Appendix. Response of the spiral pitch in a doped square-lattice antiferromagnet

A.1 Model and premises

A layer of hole-doped Sr₂IrO₄ is represented by a model with one pseudospin-1/2 orbital on each site of a square lattice, double occupancy excluded, and

H = −t Σ_⟨ij⟩,σ (c†_iσ c_jσ + h.c.) + J Σ_⟨ij⟩ (S_i·S_j − n_i n_j/4).   (1)

Each nearest-neighbour bond is counted once, t > 0, and J = 4t²/U is the superexchange for a Hubbard repulsion U ≫ t. We assume t = 0.2 eV, U = 2 eV and a lattice constant a = 0.4 nm, so that J = 80 meV. All results belong to this model and not to the compound. The reference hole density is δ = 0.02 per site. Positions are in units of a, and energies are per site.

Write c_iσ = h†_i b_iσ, with a spinless fermion h (the holon) and Schwinger bosons b_σ subject to h†_i h_i + Σ_σ b†_iσ b_iσ = 1. A common local phase of h and b leaves c unchanged and is a gauge freedom. The premises are zero temperature, uniform holon density, planar spiral order, and condensed bosons: b_iσ is replaced by the number √(1−δ) z_iσ, where z_i is a unit spinor.

A.2 The equilibrium twist

For a pseudospin at the angle φ_j = Q·r_j in the plane, choose the gauge

z_j = (exp(−iφ_j/2), exp(iφ_j/2))/√2.

Then z†_i z_j = cos(θ_ij/2), where θ_ij = φ_j − φ_i is not reduced modulo 2π. Since c†_iσ c_jσ = −h†_j h_i b†_iσ b_jσ for i ≠ j, holons hop with amplitude t(1−δ) cos(θ_ij/2), which vanishes between antiparallel pseudospins. The exchange energy of a bond is J(1−δ)²(cos θ_ij − 1)/4.

Take Q = (π−q, π−q) with 0 ≤ q ≤ π, and put s = sin(q/2). The Néel state is q = 0. The holon band is

ε(k) = 2t(1−δ)s (cos k_x + cos k_y).

At a small distance p from its minimum at (π, π), ε ≈ −4t(1−δ)s(1 − p²/4). The holons fill the disc p² ≤ 4πδ, over which p² averages to 2πδ. With two bonds per site,

E = −4t(1−δ)sδ [1 − πδ/2 + O(δ²)] − J(1−δ)²(1 − s²).   (2)

The minimum lies at

s = (2tδ/J) [1 − (π/2 − 1)δ + O(δ²)].   (3)

Because s is of order δ, the q-dependent part of (2) is reproduced through order δ² by placing all holons at the band bottom and replacing 1−δ by 1. Up to a constant, this gives

E = −4tδ sin(q/2) − (J/2) cos q = −4tδs + Js² − J/2.   (4)

The kinetic gain is linear in s and the exchange cost is quadratic, so any δ > 0 twists the Néel state. The minimum of (4) is at sin(q/2) = 2tδ/J, provided 2tδ < J. For δ ≪ 1 and 4tδ/J ≪ 1,

q = 4tδ/J.   (5)

The twist lowers the energy by 4t²δ²/J. Through order δ², the minimum of (2) is therefore −J(1−δ)² − 4t²δ²/J. This is concave in δ, so separation into regions of different density would lower the energy: uniform density is an imposed condition.

For a general Q = (π−q_x, π−q_y), the staggered magnetization turns once over the pitch

Λ = 2πa/√(q_x² + q_y²).   (6)

The reference state has q = 0.200 rad and Λ = 8.89 nm. The first correction in (3) reduces s by 1.1%. Everything below uses the approximation of (4).

A.3 Question

Starting from the reference state, make one change at a time. In which direction, and by how much, do the twist and the pitch respond?

(a) The hole density is raised to 0.03.

(b) The hopping t is raised by 10% at fixed U.

(c) A uniaxial distortion makes t_x = t(1+η) and t_y = t(1−η) at fixed U, with η = 0.05.

(d) An antiferromagnetic coupling J₂ S_i·S_j, with an assumed J₂ = 8 meV, is added on the plaquette diagonals.

(e) A hopping term −t′(c†_iσ c_jσ + h.c.), with an assumed t′ = 20 meV, is added on the diagonals, the exchange being unchanged.

A.4 Prediction by reasoning

By (5), q is proportional to a drive tδ divided by a stiffness J. Small changes combine as

Δq/q = Δδ/δ + Δt/t − ΔJ/J,

and the pitch changes in the opposite sense.

(a) More holons profit from a twist against the same stiffness. The twist rises by 50%, and the spiral tightens.

(b) A larger t strengthens the drive, but J ∝ t² grows twice as fast in relative terms. The stiffness wins, and q falls by about 10%.

(c) The argument of (b) applies to each axis. Thus q_x falls and q_y rises, each by about 5%. The vector (q_x, q_y) turns toward the axis of weaker hopping, and its length is unchanged to first order in η.

(d) Diagonal neighbours are parallel in the Néel state, so J₂ favours twisting them. One of the two diagonals per site turns through 2q and counts four times as much as a bond turned through q. Set against two nearest-neighbour bonds, it removes 2J₂ from the stiffness. To first order in J₂, q rises by the fraction 2J₂/J, or 20%.

(e) Diagonal hopping joins parallel pseudospins, so the holons now move without any twist. If the nearest-neighbour term vanishes at the minima of their new band, the gain starts at order δq² instead of δq. It then loses against the cost of order Jq² at small δ, and the twist should disappear.

A.5 Calculation

(a) Equation (5) gives q = 0.300 rad. Since Λ ∝ 1/δ, the pitch shrinks to 5.92 nm.

(b) Inserting J = 4t²/U in (5) gives

q = Uδ/t,

so q falls by 9.1%. The holon hopping amplitude ts = Uδ/2 = 20 meV and the energy lowering Uδ² = 0.800 meV are both independent of t. The smaller twist compensates the larger bare hopping.

(c) With s_α = sin(q_α/2) and J_α = 4t_α²/U for α = x, y, the energy separates, up to a constant, into

E = Σ_α (−2t_α δ s_α + J_α s_α²/2).

Each term is lowest at s_α = 2t_α δ/J_α, so for small twists q_α = Uδ/t_α. Hence q_x falls by 4.8% and q_y rises by 5.3%. From q_y/q_x = (1+η)/(1−η), the vector turns toward the y axis by arctan η = 2.86°. By (6), the pitch is multiplied by (1−η²)/√(1+η²), a decrease of second order in η.

(d) The bonds along (1, 1) and (1, −1) have θ = 2(π−q) and θ = 0. They add

(J₂/4)(1 + cos 2q) = J₂/2 − 2J₂s² + 2J₂s⁴

to (4). For J₂ < J/2 and a small twist, the quartic term does not enter at leading order in δ, and

q = 4tδ/(J − 2J₂).

The twist rises by 25.0%. This exceeds the first-order estimate because q is a convex function of J₂.

(e) The spinor overlaps on the same two diagonals are −cos q and 1. The band becomes

ε = 2ts(cos k_x + cos k_y) − 2t′ cos q cos(k_x + k_y) + 2t′ cos(k_x − k_y).

Put A = cos[(k_x + k_y)/2] and B = cos[(k_x − k_y)/2]. The first term is 4tsAB, and completing the square gives

ε = 4t′[B + tsA/(2t′)]² − [4t′ + (t²/t′ − 8t′)s²]A² − 4t′s².

At s = 0 the minima have B = 0, where the first term vanishes, as the reasoning required. For t′ > 0 and t² > 8t′², as here, the bracket multiplying A² is positive, so

ε ≥ −4t′ − (t²/t′ − 4t′)s².

Equality is reached at A² = 1 and B = −tsA/(2t′), which is possible for s ≤ 2t′/t. With the holons at the band bottom,

E(s) − E(0) ≥ [J − δ(t²/t′ − 4t′)]s²,

with equality in the same range of s. Within the family Q = (π−q, π−q), the Néel state is therefore lowest below the density

δ_c = Jt′/(t² − 4t′²) = 0.0417,

and is unstable to a twist above it. The reference density lies below δ_c, so q drops to zero. The threshold vanishes as t′ → 0, in agreement with the twist at arbitrarily small doping in (5).

Only the curve with diagonal hopping rises from the Néel state, quadratically in q; the others start downward linearly and reach a minimum at a finite twist. The figure shows E(q) − E(0) along Q = (π−q, π−q) for the reference state (δ = 0.02, t = 0.2 eV, J = 80 meV) and for the changes (a), (b), (d) and (e), made one at a time. More holes or diagonal exchange deepen the minimum and move it beyond q = 0.200 rad, whereas a larger t moves it to a smaller twist at the same depth of 0.800 meV.

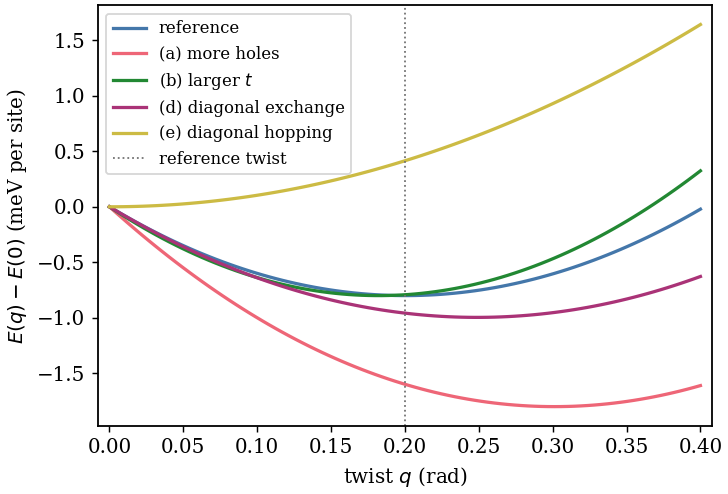

The responses are collected below.

Case | q_x (rad) | q_y (rad) | Λ (nm) | Change of Λ (%)
Reference | 0.200 | 0.200 | 8.89 | 0
(a) more holes | 0.300 | 0.300 | 5.92 | -33.3
(b) larger t | 0.182 | 0.182 | 9.77 | +10.0
(c) uniaxial distortion | 0.190 | 0.211 | 8.85 | -0.4
(d) diagonal exchange | 0.250 | 0.250 | 7.11 | -20.0
(e) diagonal hopping | 0 | 0 | ∞ | no spiral